\section{The PGG exchange kernel of the uniform electron gas}

\subsection{Premises and conventions}

The exchange kernel relates a small change of the spin densities $n_\sigma$ to the first-order change of the local exchange potential,
\begin{equation}
\delta v_{x\sigma}(\mathbf r,t)=\sum_{\sigma'}\int dt'\int d^3r'\,
f_{\sigma\sigma'}(\mathbf r,t;\mathbf r',t')\,\delta n_{\sigma'}(\mathbf r',t').
\label{eq:def}
\end{equation}
We use Hartree atomic units, $\hbar=m=e=4\pi\varepsilon_0=1$, so that energies are in units of $E_h$ and lengths in units of $a_0$. Perturbations vary in time as $e^{-i\omega t}$. The spatial Fourier transform is
\begin{equation}
f(q)=\int d^3R\,e^{-i\mathbf q\cdot\mathbf R}f(R),
\label{eq:ft}
\end{equation}
which turns the Coulomb interaction $1/R$ into $v(q)=4\pi/q^2$. The symbol $f(0)$ denotes the transform at $q=0$. The derivation rests on four premises.

\begin{enumerate}
\item[(i)] The electrons are nonrelativistic and are described by one Kohn--Sham determinant of orthonormal orbitals $\varphi_{j\sigma}(\mathbf r,t)$. The unperturbed state is a spin-unpolarised ground state at zero temperature, and correlation is omitted.
\item[(ii)] At each point and time, the local exchange potential is the real number that best reproduces, in the least-squares sense, the action of the Fock operator on the occupied orbitals.
\item[(iii)] When this potential is linearised, the same-spin pair-correlation function is held at its ground-state value.
\item[(iv)] The unperturbed system is a uniform gas of density $n$ on a rigid neutralising background, with plane waves occupied up to the Fermi wave number $k_F$.
\end{enumerate}

Premises (ii) and (iii) define the approximation of Petersilka, Gossmann and Gross (PGG). The results below hold under these four premises and to first order in the perturbation.

\subsection{From the orbitals to the kernel}

The density matrix of spin $\sigma$ and its diagonal are
\begin{equation}
\gamma_\sigma(\mathbf r,\mathbf r',t)=\sum_{j\ \mathrm{occ}}\varphi_{j\sigma}(\mathbf r,t)\,\varphi^*_{j\sigma}(\mathbf r',t),
\qquad n_\sigma(\mathbf r,t)=\gamma_\sigma(\mathbf r,\mathbf r,t).
\end{equation}
With the common time argument suppressed, the exchange energy of the determinant is
\begin{equation}
E_x=-\frac12\sum_\sigma\int d^3r\int d^3r'\,\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}.
\label{eq:Ex}
\end{equation}
Its derivative with respect to $\varphi^*_{j\sigma}(\mathbf r)$ defines the action of the Fock operator,
\begin{equation}
(\hat F_\sigma\varphi_{j\sigma})(\mathbf r)=-\int d^3r'\,\frac{\gamma_\sigma(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,\varphi_{j\sigma}(\mathbf r').
\label{eq:fock}
\end{equation}
By premise (ii), $v_{x\sigma}(\mathbf r)$ is the real $u$ that minimises
\begin{equation}
S(u)=\sum_{j\ \mathrm{occ}}\bigl|u\,\varphi_{j\sigma}(\mathbf r)-(\hat F_\sigma\varphi_{j\sigma})(\mathbf r)\bigr|^2 .
\end{equation}
This is a quadratic in $u$ with leading coefficient $n_\sigma(\mathbf r)$. Wherever the density is positive it has a single minimum, at $u\,n_\sigma=\mathrm{Re}\sum_j\varphi^*_{j\sigma}\hat F_\sigma\varphi_{j\sigma}$. When Eq.~\eqref{eq:fock} is inserted, the sum over $j$ produces $\gamma_\sigma(\mathbf r',\mathbf r)=\gamma^*_\sigma(\mathbf r,\mathbf r')$. The sum is therefore real, and the minimum lies at the Slater potential
\begin{equation}
v_{x\sigma}(\mathbf r,t)=-\frac{1}{n_\sigma(\mathbf r,t)}\int d^3r'\,\frac{|\gamma_\sigma(\mathbf r,\mathbf r',t)|^2}{|\mathbf r-\mathbf r'|}.
\label{eq:slater}
\end{equation}

By Wick's theorem, the same-spin pair density of a determinant is $n_\sigma(\mathbf r)n_\sigma(\mathbf r')-|\gamma_\sigma(\mathbf r,\mathbf r')|^2$. Division by the two densities gives the pair-correlation function $1+h_\sigma$, where
\begin{equation}
h_\sigma(\mathbf r,\mathbf r',t)=-\frac{|\gamma_\sigma(\mathbf r,\mathbf r',t)|^2}{n_\sigma(\mathbf r,t)\,n_\sigma(\mathbf r',t)},
\qquad h_\sigma(\mathbf r,\mathbf r,t)=-1 .
\label{eq:h}
\end{equation}
In terms of this function, Eq.~\eqref{eq:slater} reads
\begin{equation}
v_{x\sigma}(\mathbf r,t)=\int d^3r'\,\frac{h_\sigma(\mathbf r,\mathbf r',t)\,n_\sigma(\mathbf r',t)}{|\mathbf r-\mathbf r'|}.
\label{eq:vh}
\end{equation}
Marking ground-state quantities by a superscript $0$, we find the first-order change
\begin{equation}
\delta v_{x\sigma}(\mathbf r,t)=\int d^3r'\,\frac{h^0_\sigma(\mathbf r,\mathbf r')\,\delta n_\sigma(\mathbf r',t)+n^0_\sigma(\mathbf r')\,\delta h_\sigma(\mathbf r,\mathbf r',t)}{|\mathbf r-\mathbf r'|}.
\label{eq:lin}
\end{equation}
Premise (iii) removes the term in $\delta h_\sigma$. Comparison of the remainder with Eq.~\eqref{eq:def} yields the PGG kernel,
\begin{equation}
f_{\sigma\sigma'}(\mathbf r,t;\mathbf r',t')=\delta_{\sigma\sigma'}\,\delta(t-t')\,\frac{h^0_\sigma(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}.
\end{equation}
It is symmetric in the two positions and diagonal in spin. Because it is instantaneous, its transform in time is independent of $\omega$.

A spin-independent perturbation of the unpolarised state gives $\delta n_\uparrow=\delta n_\downarrow=\delta n/2$. The kernel that multiplies the total density change $\delta n$ thus carries a factor $1/2$:
\begin{equation}
f_{\mathrm{PGG}}(\mathbf r,\mathbf r')=-\frac{|\gamma^0_\sigma(\mathbf r,\mathbf r')|^2}{2\,n^0_\sigma(\mathbf r)\,n^0_\sigma(\mathbf r')\,|\mathbf r-\mathbf r'|}.
\label{eq:pgg}
\end{equation}

\subsection{The uniform gas in real space}

Under premise (iv) the density, the Fermi wave number and the density parameter $r_s$ are related by
\begin{equation}
n=2n^0_\sigma=\frac{k_F^3}{3\pi^2}=\frac{3}{4\pi r_s^3},
\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s}.
\label{eq:kF}
\end{equation}
Let $\mathbf R=\mathbf r-\mathbf r'$ and $x=k_FR$. The sum over orbitals becomes an integral over the Fermi sphere. Integrating first over angles and then by parts, we obtain
\begin{equation}
\gamma^0_\sigma(R)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf R}
=\frac{1}{2\pi^2R}\int_0^{k_F}k\sin(kR)\,dk
=3n^0_\sigma\,\frac{j_1(x)}{x},
\label{eq:gamma}
\end{equation}
where $j_1(x)=(\sin x-x\cos x)/x^2$ is a spherical Bessel function. Substitution in Eq.~\eqref{eq:pgg} gives
\begin{equation}
f_{\mathrm{PGG}}(R)=-\frac{9}{2R}\left[\frac{j_1(k_FR)}{k_FR}\right]^2 .
\label{eq:fR}
\end{equation}
Since $j_1(x)/x\to1/3$ as $x\to0$, the kernel behaves as $-1/(2R)$ at short distance. At large distance $j_1$ is of order $1/x$, so that the kernel is of order $R^{-5}$. It is therefore absolutely integrable over all space, and its transform is continuous at $q=0$, with the value
\begin{equation}
f_{\mathrm{PGG}}(0)=4\pi\int_0^\infty R^2f_{\mathrm{PGG}}(R)\,dR=-\frac{18\pi}{k_F^2}\int_0^\infty\frac{j_1(x)^2}{x}\,dx .
\end{equation}
With $j_0=\sin x/x$, the relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ combine to
\begin{equation}
\frac{d}{dx}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{x}.
\end{equation}
The sum $j_0^2+j_1^2$ falls from $1$ at the origin to $0$ at infinity. The integral is consequently $1/4$, and
\begin{equation}
f_{\mathrm{PGG}}(0)=-\frac{9\pi}{2k_F^2}.
\label{eq:f0}
\end{equation}
The function \eqref{eq:fR} is nowhere positive, and the phase factor in Eq.~\eqref{eq:ft} has unit modulus. Hence
\begin{equation}
|f_{\mathrm{PGG}}(q)|\le\frac{9\pi}{2k_F^2},
\qquad \lim_{q\to0}q^2f_{\mathrm{PGG}}(q)=0 .
\label{eq:bound}
\end{equation}
The kernel has no $1/q^2$ term at small $q$.

\subsection{The transform at arbitrary wave number}

Equation~\eqref{eq:pgg} is a product of $|\gamma^0_\sigma|^2$ and $1/R$, so its transform is a convolution. By Eq.~\eqref{eq:gamma}, the transform of $|\gamma^0_\sigma|^2$ at wave vector $\mathbf p$ is $(2\pi)^{-3}$ times the volume common to two Fermi spheres whose centres are a distance $p$ apart. This volume vanishes for $p>2k_F$. For $P=p/(2k_F)\le1$ it consists of two equal caps,
\begin{equation}
2\pi\int_{p/2}^{k_F}(k_F^2-z^2)\,dz=\frac{4\pi k_F^3}{3}\,w(P),
\qquad w(P)=1-\frac32P+\frac12P^3 .
\end{equation}
The transform of $|\gamma^0_\sigma|^2$ is thus $n^0_\sigma w(P)$, and the convolution theorem gives
\begin{equation}
f_{\mathrm{PGG}}(q)=-\frac1n\int_{p<2k_F}\frac{d^3p}{(2\pi)^3}\,w(P)\,\frac{4\pi}{|\mathbf q-\mathbf p|^2}.
\end{equation}
With $\mu$ the cosine of the angle between $\mathbf p$ and $\mathbf q$, the angular integral is
\begin{equation}
2\pi\int_{-1}^{1}\frac{d\mu}{p^2+q^2-2pq\mu}=\frac{2\pi}{pq}\ln\left|\frac{p+q}{p-q}\right| .
\end{equation}
We introduce $Q=q/(2k_F)$ and eliminate $n$ by Eq.~\eqref{eq:kF}. The kernel then takes the scaling form
\begin{equation}
f_{\mathrm{PGG}}(q)=-\frac{\pi}{k_F^2}\,\Phi(Q),
\qquad
\Phi(Q)=\frac6Q\int_0^1P\,w(P)\ln\left|\frac{P+Q}{P-Q}\right|dP .
\label{eq:Phiint}
\end{equation}

To evaluate $\Phi$, write the polynomial factor as $Pw(P)=A'(P)$ and define
\begin{equation}
A(P)=\frac{P^2}{2}-\frac{P^3}{2}+\frac{P^5}{10},
\qquad J(s)=\int_0^1A'(P)\ln|P-s|\,dP ,
\end{equation}
so that $\Phi=6[J(-Q)-J(Q)]/Q$. We integrate by parts with the antiderivative $A(P)-A(s)$. It vanishes at $P=s$, so the logarithmic singularity contributes no boundary term. Since $A(0)=0$ and $A(1)=1/10$,
\begin{equation}
J(s)=\left[\tfrac1{10}-A(s)\right]\ln|1-s|+A(s)\ln|s|-B(s).
\label{eq:J}
\end{equation}
Here $B$ is the integral of a polynomial, because $P-s$ divides each difference $P^k-s^k$:
\begin{equation}
B(s)=\int_0^1\frac{A(P)-A(s)}{P-s}\,dP
=\frac{31}{300}+\frac{11s}{40}-\frac{7s^2}{15}+\frac{s^3}{20}+\frac{s^4}{10}.
\end{equation}
In the difference $J(-Q)-J(Q)$ the even powers of $B$ cancel, and the odd powers leave $11Q/20+Q^3/10$. The constant $1/10$ and the even part of $A$ give $(1/10-Q^2/2)\ln|(1+Q)/(1-Q)|$. The odd part of $A$ gives $(Q^5/10-Q^3/2)\ln|1-Q^{-2}|$. Adding the three contributions and multiplying by $6/Q$, we arrive at
\begin{equation}
\begin{split}
\Phi(Q)=\frac{3}{10}\biggl[&11+2Q^2+\left(\frac2Q-10Q\right)\ln\left|\frac{1+Q}{1-Q}\right|\\
&+\left(2Q^4-10Q^2\right)\ln\left|1-\frac1{Q^2}\right|\biggr].
\end{split}
\label{eq:Phi}
\end{equation}
Equations~\eqref{eq:Phiint} and \eqref{eq:Phi} give the PGG kernel of the uniform gas in closed form.

\subsection{Limits}

For $Q<1$ the first logarithm in Eq.~\eqref{eq:Phi} equals $2Q+2Q^3/3+\dots$, and the second equals $-2\ln Q+\ln(1-Q^2)$. The bracket becomes $15-50Q^2/3+20Q^2\ln Q+\dots$, and therefore
\begin{equation}
\Phi(Q)=\frac92-5Q^2+6Q^2\ln Q+O(Q^4\ln Q).
\end{equation}
The constant reproduces Eq.~\eqref{eq:f0}, which was found independently in real space. The logarithm shows that the kernel, although finite, is not analytic at $q=0$.

At $Q=1$, that is at $q=2k_F$, the coefficient of the singular logarithm in Eq.~\eqref{eq:J} has a triple zero,
\begin{equation}
\tfrac1{10}-A(Q)=\tfrac1{10}(1-Q)^3(1+3Q+Q^2).
\end{equation}
Hence $\Phi$ and its first two derivatives are continuous there. With $A(-1)=9/10$, the value is
\begin{equation}
\Phi(1)=\frac{39}{10}-\frac{24}{5}\ln2 .
\label{eq:Phi1}
\end{equation}

For $Q>1$ the logarithm in Eq.~\eqref{eq:Phiint} has the expansion $2\sum_{m\ge0}(P/Q)^{2m+1}/(2m+1)$. Its terms are nonnegative, as is $w$, so the series may be integrated term by term. The required moments are
\begin{equation}
\int_0^1P^k\,w(P)\,dP=\frac{3}{(k+1)(k+2)(k+4)},
\end{equation}
and with $k=2m+2$ they give
\begin{equation}
\Phi(Q)=\sum_{m=0}^\infty\frac{9\,Q^{-2m-2}}{(2m+1)(2m+3)(m+2)(m+3)}
=\frac1{2Q^2}+\frac1{20Q^4}+\dots
\label{eq:series}
\end{equation}
Restoring the wave number, we have
\begin{equation}
f_{\mathrm{PGG}}(q)=-\frac{2\pi}{q^2}-\frac{4\pi k_F^2}{5q^4}+O(q^{-6}).
\end{equation}
The leading term is the transform of the short-distance form $-1/(2R)$, and it cancels half of the Coulomb interaction. The local-field factor, defined by
\begin{equation}
G(q)=-\frac{f_{\mathrm{PGG}}(q)}{v(q)}=Q^2\,\Phi(Q),
\label{eq:G}
\end{equation}
starts as $9Q^2/2$ and tends to $1/2$. It approaches this limit from above, because every term of Eq.~\eqref{eq:series} is positive.

\subsection{Comparison with the compressibility sum rule}

For a homogeneous ground state, the compressibility sum rule states that the static kernel tends, as $q\to0$, to the second density derivative of the exchange-correlation energy per volume. To first order in the interaction this energy is the exchange energy per volume, $e_x$.

Both $e_x$ and the ground-state Slater potential $v_S$ follow from the integral already evaluated. Equation~\eqref{eq:vh} gives $v_S=nf_{\mathrm{PGG}}(0)$, and Eqs.~\eqref{eq:Ex} and \eqref{eq:slater} give $e_x=nv_S/2$. Thus
\begin{equation}
v_S=-\frac{3k_F}{2\pi},\qquad e_x=-\frac{3k_Fn}{4\pi}.
\label{eq:vS}
\end{equation}
Because $k_F\propto n^{1/3}$, the energy $e_x$ is proportional to $n^{4/3}$, and its derivatives are
\begin{equation}
\frac{de_x}{dn}=-\frac{k_F}{\pi},
\qquad f_{\mathrm{comp}}\equiv\frac{d^2e_x}{dn^2}=-\frac{\pi}{k_F^2}.
\label{eq:fc}
\end{equation}
Comparison with Eq.~\eqref{eq:f0} shows that, at every density,
\begin{equation}
f_{\mathrm{PGG}}(0)=\frac92\,f_{\mathrm{comp}} .
\label{eq:ratio}
\end{equation}
The PGG kernel violates the sum rule, overshooting the required magnitude by the factor $9/2$.

This factor splits into one part for each of the two defining premises. Premise (ii) replaces the potential $de_x/dn$ by $v_S$, which is $3/2$ times as large. Premise (iii) replaces the derivative of $v_S$ by the quotient $v_S/n$. Since $v_S\propto n^{1/3}$, the full derivative is
\begin{equation}
\frac{dv_S}{dn}=\frac{v_S}{3n}=-\frac{3\pi}{2k_F^2},
\end{equation}
so the second replacement contributes a factor $3$, and the product is $9/2$. For a static uniform change of density, the term dropped from Eq.~\eqref{eq:lin} is accordingly $-\tfrac23f_{\mathrm{PGG}}(0)\,\delta n$. It comes from the dependence of $h^0_\sigma$ on $k_FR$, by which the range of the pair correlation contracts as the density rises.

\subsection{Consequences for the density response}

The Kohn--Sham electrons respond to the sum of the external, Hartree and exchange potentials,
\begin{equation}
\delta n=\chi_s\left[\delta v_{\mathrm{ext}}+(v+f)\,\delta n\right].
\label{eq:dyson}
\end{equation}
First-order perturbation theory for the plane waves gives the Lindhard function
\begin{equation}
\chi_s(q,\omega)=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac{2\Delta}{(\omega+i0)^2-\Delta^2},
\qquad \Delta=\mathbf k\cdot\mathbf q+\frac{q^2}{2}.
\label{eq:lindhard}
\end{equation}
We consider frequency-independent kernels with the limit $f(0)=-\pi\Phi_0/k_F^2$. The PGG kernel has $\Phi_0=9/2$. The adiabatic local exchange kernel, defined as the constant $f_{\mathrm{comp}}$, has $\Phi_0=1$.

In the static long-wavelength limit, $-\chi_s$ is the density of states at the Fermi level, $dn/d(k_F^2/2)=k_F/\pi^2$. By Eq.~\eqref{eq:dyson}, the response to the screened potential $\delta v_{\mathrm{ext}}+v\,\delta n$ is $\chi_s/(1-f\chi_s)$. Its limit defines the compressibility $\kappa$ as $-n^2\kappa$. With $\kappa_0$ the value for $f=0$,
\begin{equation}
\frac{\kappa_0}{\kappa}=1+\frac{k_F}{\pi^2}f(0)=1-\frac{\Phi_0}{\pi k_F}.
\label{eq:kappa}
\end{equation}
For the PGG kernel this ratio is negative when $k_F<9/(2\pi)$.

The plasmon is a solution of Eq.~\eqref{eq:dyson} without external potential, so it satisfies $(v+f)\chi_s=1$. For $\omega>qk_F+q^2/2$ the integrand of Eq.~\eqref{eq:lindhard} can be expanded in $\Delta^2/\omega^2$. The averages over the Fermi sphere are $\langle\Delta\rangle=q^2/2$ and $\langle\Delta^3\rangle=3k_F^2q^4/10+q^6/8$, while the higher odd moments are $O(q^6)$. Therefore
\begin{equation}
\chi_s(q,\omega)=\frac{nq^2}{\omega^2}\left[1+\frac{3k_F^2q^2}{5\omega^2}+O(q^4)\right].
\end{equation}
Solving the plasmon condition through order $q^2$, with $\omega_p^2=4\pi n$, gives
\begin{equation}
\omega^2=\omega_p^2+Dq^2+o(q^2),
\qquad D=\frac35k_F^2+nf(0)=\frac35k_F^2\left(1-\frac{5\Phi_0}{9\pi k_F}\right).
\label{eq:D}
\end{equation}
Because the PGG kernel obeys Eq.~\eqref{eq:bound}, it leaves the plasma frequency at $q=0$ unchanged. It lowers the dispersion coefficient $D$, which is negative when $k_F<5/(2\pi)$.

\subsection{Numerical illustration: aluminium}

We model the conduction electrons of aluminium as a uniform gas with the given density parameter $r_s=2.07$; the numbers below belong to this model. Equation~\eqref{eq:kF} gives $k_F=0.927\,a_0^{-1}$ and $n=0.0269\,a_0^{-3}$, so that the plasmon energy at $q=0$ is $15.8$~eV. The Slater potential of Eq.~\eqref{eq:vS} is $-12.0$~eV, whereas $de_x/dn=-8.03$~eV. The two kernels compared in Eq.~\eqref{eq:ratio} are
\begin{equation}
f_{\mathrm{PGG}}(0)=-16.45\,E_ha_0^3,
\qquad f_{\mathrm{comp}}=-3.65\,E_ha_0^3 .
\end{equation}
At finite wave number, Eqs.~\eqref{eq:Phiint}, \eqref{eq:Phi}, \eqref{eq:Phi1} and \eqref{eq:G} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$q/k_F$ & $\Phi$ & $f_{\mathrm{PGG}}(q)/(E_ha_0^3)$ & $G$\\
\hline
$1/2$ & $3.679$ & $-13.446$ & $0.230$\\
$1$ & $2.338$ & $-8.544$ & $0.584$\\
$2$ & $0.573$ & $-2.094$ & $0.573$\\
$4$ & $0.128$ & $-0.469$ & $0.513$\\
$8$ & $0.031$ & $-0.115$ & $0.503$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:fc}, the column $\Phi$ is also the ratio of the PGG kernel to the compressibility value; this ratio passes through $1$ at $q=1.61\,k_F$. At $q=8k_F$ the kernel is within one percent of its asymptote $-2\pi/q^2$.

The scaling form \eqref{eq:Phiint} makes the ratio $f_{\mathrm{PGG}}(q)/f_{\mathrm{comp}}=\Phi$ the same function of $q/k_F$ at every density, and the figure shows its closed form \eqref{eq:Phi} on logarithmic axes. At small $q$ the curve levels off at $9/2$, where the compressibility sum rule requires $1$. It falls smoothly through $q=2k_F$ and approaches from above the asymptote $1/(2Q^2)$, which corresponds to the kernel $-2\pi/q^2$.

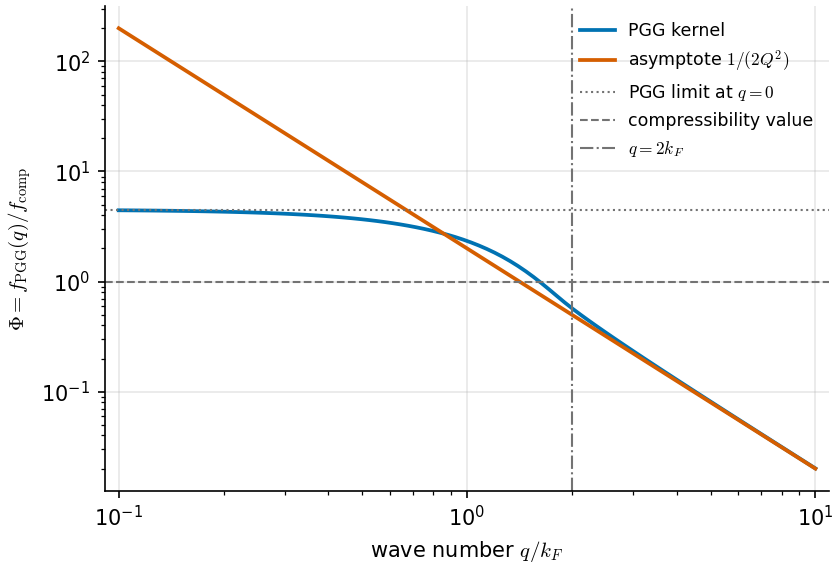

The PGG value of $\kappa_0/\kappa$ changes sign at $r_s=1.34$, and the PGG value of $D$ changes sign at $r_s=2.41$. The chosen density lies between these two. Equation~\eqref{eq:kappa} gives $\kappa_0/\kappa=-0.545$ with the PGG kernel, opposite in sign to the value $0.657$ that follows from the exchange energy. Equation~\eqref{eq:D} gives, in atomic units, $D=0.516$ without a kernel, $D=0.417$ with the adiabatic local exchange kernel and $D=0.073$ with the PGG kernel. At this density the factor $9/2$ thus turns a reduction of the plasmon dispersion coefficient by $19.1$ percent into a reduction by $85.8$ percent.